# Next calculation: separate the rotation from the truncation

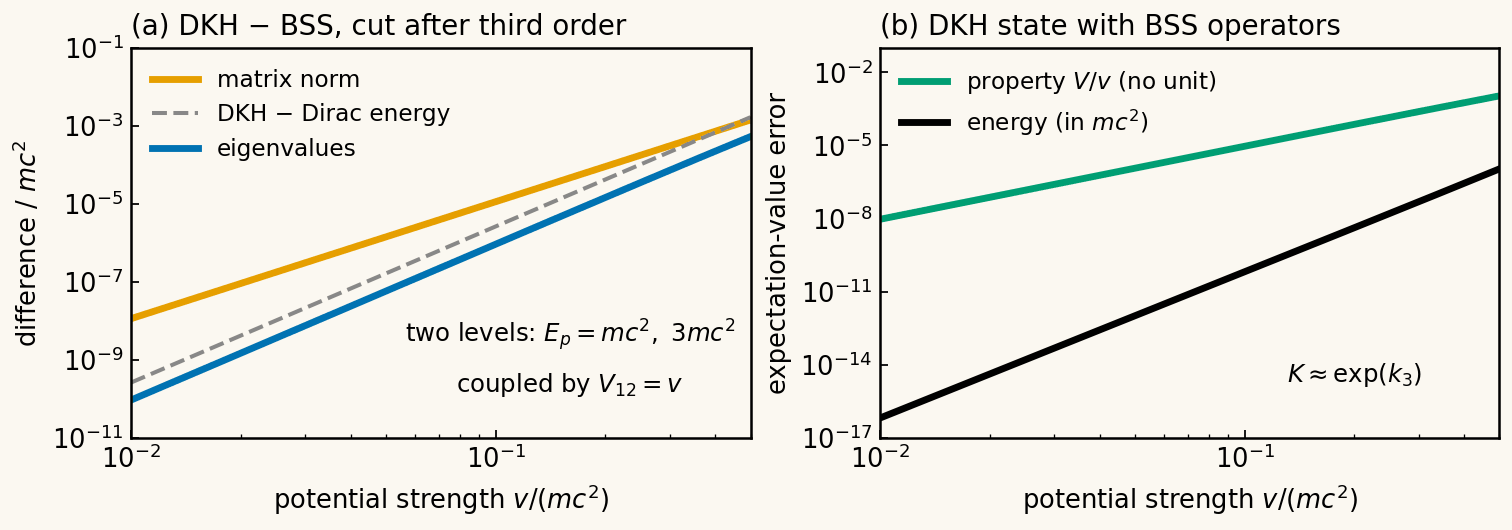

The Douglas-Kroll-Hess (DKH) and Barysz-Sadlej-Snijders (BSS) schemes both reduce the Dirac Hamiltonian to a block for positive-energy states. Here they act on a model with two momentum levels, small enough to follow every matrix element. I propose to complete both transformations in this model and measure the rotation that connects them. The figure already tells us what to expect.

## What the lines establish

**Orange: the matrices differ.** In panel (a), follow the orange line from $v=0.01\,mc^2$ to $0.1\,mc^2$. It climbs three decades, so the two Hamiltonians part at third order in the potential.

**Blue: most of that difference is a rotation.** Count the decades that the blue line climbs over the same interval. The extra one means that the third-order mismatch leaves the eigenvalues alone at that order, as a change of basis within the positive-energy block would.

**Grey: truncation remains.** The dashed line runs nearly parallel to the blue one and above it. The two schemes therefore agree with each other better than DKH agrees with Dirac, and their agreement is no error bar. Both lines should vanish when the transformations are completed.

**Panel (b): the rotation has a measurable angle.** Call it $\kappa$. For weak coupling, rotating two levels separated by $2mc^2$ creates an off-diagonal element of about $2mc^2\,\kappa$. The orange line reads about $10^{-5}\,mc^2$ at $v=0.1\,mc^2$, hence

$$\kappa \approx 5\times10^{-6}.$$

A DKH state used with the BSS Hamiltonian is a slightly rotated eigenvector, so its energy error should be

$$2mc^2\,\kappa^2 \approx 5\times10^{-11}\,mc^2.$$

Check this against the black line at the same $v$. A property has no such protection: its error is linear in $\kappa$, which is why the teal line lies so far above and rises half as steeply.

## The calculation

Panel (b) keeps only the leading rotation, $K\approx\exp(k_3)$, and the leading form of the property operator. The new run drops both approximations.

1. **Decouple fully.** Build the BSS transformation $U_B$ from the exact positive-energy eigenvectors. Multiply DKH factors into $U_D$ until the coupling between the blocks reaches rounding level. Use about 40 digits: at the left edge of panel (b), the black line is already below the double-precision spacing of numbers near 1.

2. **Repeat panel (a).** The blue and grey differences should fall to rounding level. The orange one should survive, with its present slope and height at small $v$. This is the decisive test, because completing the decoupling removes truncation but not a rotation.

3. **Extract the rotation.** Take $K$ as the positive-energy block of $U_DU_B^\dagger$ and plot its angle against $v$. Half the orange value, in units of $mc^2$, is the prediction for small $v$.

4. **Convert the property.** Transform $V/v$ fully with $U_B$ to obtain $P_B$, then evaluate $KP_BK^\dagger$ in the DKH state. The result should equal the four-component expectation value. Repeat with $\exp(k_3)$ in place of $K$, to learn how much the leading rotation repairs.

The last test has a sharp prediction. Reversing the sign of one level's basis functions turns $v$ into $-v$ and reverses the rotation angle. Only odd powers of $v$ can therefore enter $\kappa$. Once the cubic part is removed, the property error should fall at least as fast as $v^5$, with no fourth-power stage in between.

A mistake would also leave a signature. If the conversion is applied backwards, as $K^\dagger P_BK$, the rotation is doubled instead of cancelled. At small $v$ the error then follows a line parallel to the teal one, at twice its height.

As a final control, give the two levels different diagonal potentials, both proportional to $v$. The sign symmetry no longer forbids a fourth-power term in $\kappa$. If the residual after the $\exp(k_3)$ conversion changes from fifth to fourth power, the fast convergence belonged to the symmetry of this model, and a calculation on an atom should not count on it.